\section*{Question}

An icosahedral model of the radical anion B$_{12}$H$_{12}^-$ has one hole in a fourfold degenerate $g_u$ level. The hole couples linearly to one harmonic $g_g$ mode and one harmonic $h_g$ mode, with coupling constants $V_g,V_h$ and force constants $K_g,K_h$. Spin--orbit coupling and nuclear kinetic energy are left out. The Jahn--Teller energies, defined in part 1, have the assumed values $E_g=60$ meV and $E_h=90$ meV.

\textbf{1.} Derive the energy as a function of the hole state, and find its wells and the barriers between them. [8 marks]

\textbf{2.} Starting each time from the values above, predict the effect on the wells, their depth and the barrier when [12 marks]

(a) $V_g$ is multiplied by 1.1;

(b) $K_h$ is multiplied by 1.2 at fixed $V_h$;

(c) $V_g$ is multiplied by 1.4;

(d) the sign of $V_h$ is reversed.

\section*{Solution to part 1}

\textbf{Five points.} The 15 twofold axes of the icosahedron form five perpendicular triads, which the rotations permute evenly. Functions on these five points span $a+g$. A real hole state is therefore a vector $c$ with
\begin{equation}
\sum_{i=1}^5 c_i=0,\qquad \sum_{i=1}^5 c_i^2=1 .
\end{equation}
Inversion changes the sign of a $g_u$ state and leaves the products $c_ic_j$ unchanged. The vectors $c$ and $-c$ are the same state.

\textbf{Energy.} Let $A_a$ (four matrices) and $B_b$ (five matrices) be traceless symmetric operators on the $g_u$ space that transform as $g_g$ and $h_g$, orthonormal under the trace. With mode coordinates $q_a,p_b$, the energy relative to the undistorted ion is
\begin{equation}
F=\tfrac12K_g\sum_a q_a^2+\tfrac12K_h\sum_b p_b^2+V_g\sum_a q_a\langle A_a\rangle+V_h\sum_b p_b\langle B_b\rangle .
\end{equation}
Minimising over the coordinates at fixed $c$ gives $q_a=-V_g\langle A_a\rangle/K_g$, $p_b=-V_h\langle B_b\rangle/K_h$ and
\begin{equation}
E(c)=-\frac{V_g^2}{2K_g}\sum_a\langle A_a\rangle^2-\frac{V_h^2}{2K_h}\sum_b\langle B_b\rangle^2 .
\end{equation}

The two sums are the squared lengths of the $g$ and $h$ parts of $cc^T-P/4$, where $P$ projects onto zero-sum vectors. Together they give $1-1/4=3/4$. The $g$ part is spanned by $W_i=Pe_ie_i^TP-P/5$, where $e_i$ is the unit vector on point $i$. These operators satisfy
\begin{equation}
\langle W_i\rangle=c_i^2-\tfrac15,\qquad \mathrm{Tr}\,W_iW_j=\tfrac35\left(\delta_{ij}-\tfrac15\right).
\end{equation}
Hence $\sum_a\langle A_a\rangle^2=\frac53\sum_i(c_i^2-\frac15)^2=\frac34f$, with
\begin{equation}
f=\frac{\sum_i c_i^4-1/5}{9/20}.
\end{equation}
Defining $E_g=3V_g^2/(8K_g)$ and $E_h=3V_h^2/(8K_h)$, we obtain
\begin{equation}
E=-fE_g-(1-f)E_h .
\end{equation}
At $E_g=E_h$ the energy is the same for every $c$, which is the SO(4) case.

\textbf{Stationary points.} For $E_g\ne E_h$, Lagrange multipliers give $c_i^3=\lambda c_i+\mu$. This cubic has no quadratic term, so if three different values occur among the $c_i$, they add to zero. Together with $\sum_i c_i=0$, this leaves four classes, up to permutation and sign:
\begin{equation}
\begin{array}{lcc}
c & f & \text{number of states}\\
(4,-1,-1,-1,-1)/\sqrt{20} & 1 & 5\\
(1,-1,0,0,0)/\sqrt2 & 2/3 & 10\\
(1,1,-1,-1,0)/2 & 1/9 & 15\\
(3,3,-2,-2,-2)/\sqrt{30} & 2/27 & 10
\end{array}
\end{equation}
The largest and smallest values of $f$ on the sphere must appear in this list. They are 1 and $2/27$.

For $E_g>E_h$ the lowest energy needs the largest $f$. This gives five wells, each singling out one triad, with symmetry $T_h$. For $E_g<E_h$ it needs the smallest $f$. This gives ten wells, each singling out a pair of triads, with symmetry $D_{3d}$.

\textbf{Barriers.} The barrier is the least rise of $E(c)$ needed to pass from one well to another. Pockets around separate wells cannot merge before the next stationary level, so that level is a lower bound. Two paths reach it. With $s=\sin\theta$,
\begin{equation}
c=\tfrac{\cos\theta}{2}(1,1,-1,-1,0)+\tfrac{s}{\sqrt{20}}(1,1,1,1,-4),\quad f=\tfrac19-\tfrac49s^2+\tfrac43s^4
\end{equation}
joins two $D_{3d}$ wells, at $s^2=1/6$, through $f=1/9$. The path
\begin{equation}
c=\tfrac{\cos\theta}{\sqrt2}(1,-1,0,0,0)+\tfrac{s}{\sqrt{30}}(3,3,-2,-2,-2),\quad f=\tfrac23+\tfrac{16}{9}s^2-\tfrac{64}{27}s^4
\end{equation}
joins two $T_h$ wells, at $s^2=3/8$, through $f=2/3$. The depths $D$ below the undistorted ion and the barriers $b$ are
\begin{equation}
\begin{array}{lll}
E_g<E_h: & D=\frac{2E_g+25E_h}{27}, & b=\frac{E_h-E_g}{27},\\[4pt]
E_g>E_h: & D=E_g, & b=\frac{E_g-E_h}{3}.
\end{array}
\end{equation}

\section*{Solution to part 2}

\textbf{Starting point.} Since $E_g<E_h$, the model has ten $D_{3d}$ wells with $D=87.78$ meV and $b=1.11$ meV.

\textbf{(a) Stronger $g$ coupling.} \emph{Reasoning.} $E_g$ grows as $V_g^2$ but enters the depth with weight $2/27$, so the wells deepen slightly. The difference $E_h-E_g$ shrinks, so the barrier falls.

\emph{Calculation.} $E_g$ becomes 72.60 meV, still below $E_h$, and the ten $D_{3d}$ wells remain. They deepen by 0.93 meV, and the barrier falls to 0.64 meV.

\textbf{(b) Stiffer $h$ mode.} \emph{Reasoning.} $E_h$ varies as $1/K_h$ and enters the depth with weight $25/27$. The wells lose nearly all of the energy that $E_h$ loses. The barrier falls as well, because $E_h$ moves towards $E_g$.

\emph{Calculation.} $E_h$ becomes 75.00 meV, still above $E_g$, so the wells keep their symmetry. They become shallower by 13.89 meV, and the barrier falls to 0.56 meV.

\textbf{(c) Crossing the SO(4) point.} \emph{Reasoning.} The order of $E_g$ and $E_h$ reverses when $V_g$ is multiplied by more than
\begin{equation}
\sqrt{E_h/E_g}=1.22.
\end{equation}
The given factor is larger, so five $T_h$ wells replace the ten $D_{3d}$ wells. For equal $|E_g-E_h|$ the barrier between $T_h$ wells is nine times that between $D_{3d}$ wells, so a higher barrier is expected even if the energy difference is somewhat smaller than at the start.

\emph{Calculation.} $E_g$ becomes 117.60 meV, which is also the new depth. The lowest energy drops by 29.82 meV. The difference $|E_g-E_h|$ decreases from 30.00 to 27.60 meV, yet the barrier rises to 9.20 meV, which is 8.3 times its starting value.

The barrier falls to zero at the SO(4) point and then rises much more steeply, between $D_{3d}$ wells to the left of this point and between $T_h$ wells to the right. It is plotted against the factor multiplying $V_g$, with $E_h$ held at 90 meV and $E_g$ starting from 60 meV at factor 1.

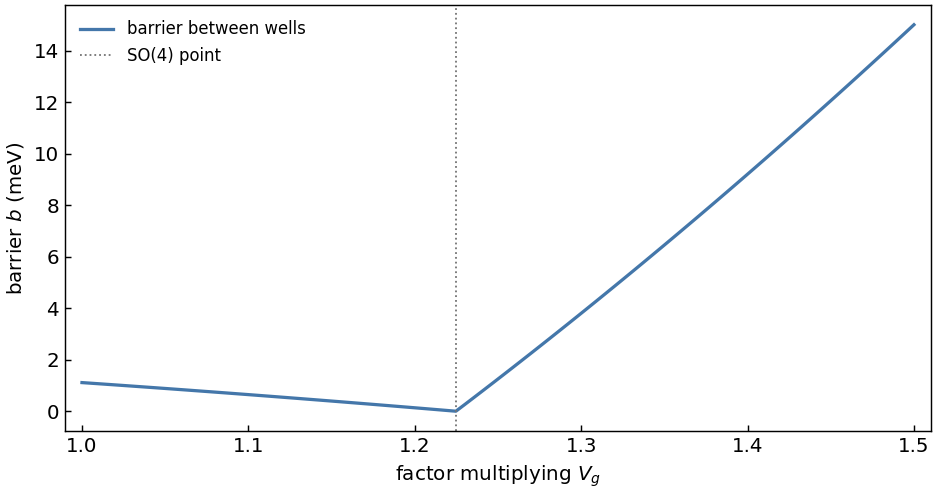

\textbf{(d) Reversed sign of $V_h$.} \emph{Reasoning.} $E_h$ contains $V_h^2$, so no energy can change.

\emph{Calculation.} Replacing $V_h$ by $-V_h$ and every $p_b$ by $-p_b$ leaves $F$ unchanged. The ten $D_{3d}$ wells, their depth and the barrier therefore stay as they were: both energy changes are zero. Since $p_b=-V_h\langle B_b\rangle/K_h$, the $h$ part of the distortion reverses in each well, while the $g$ part keeps its sign.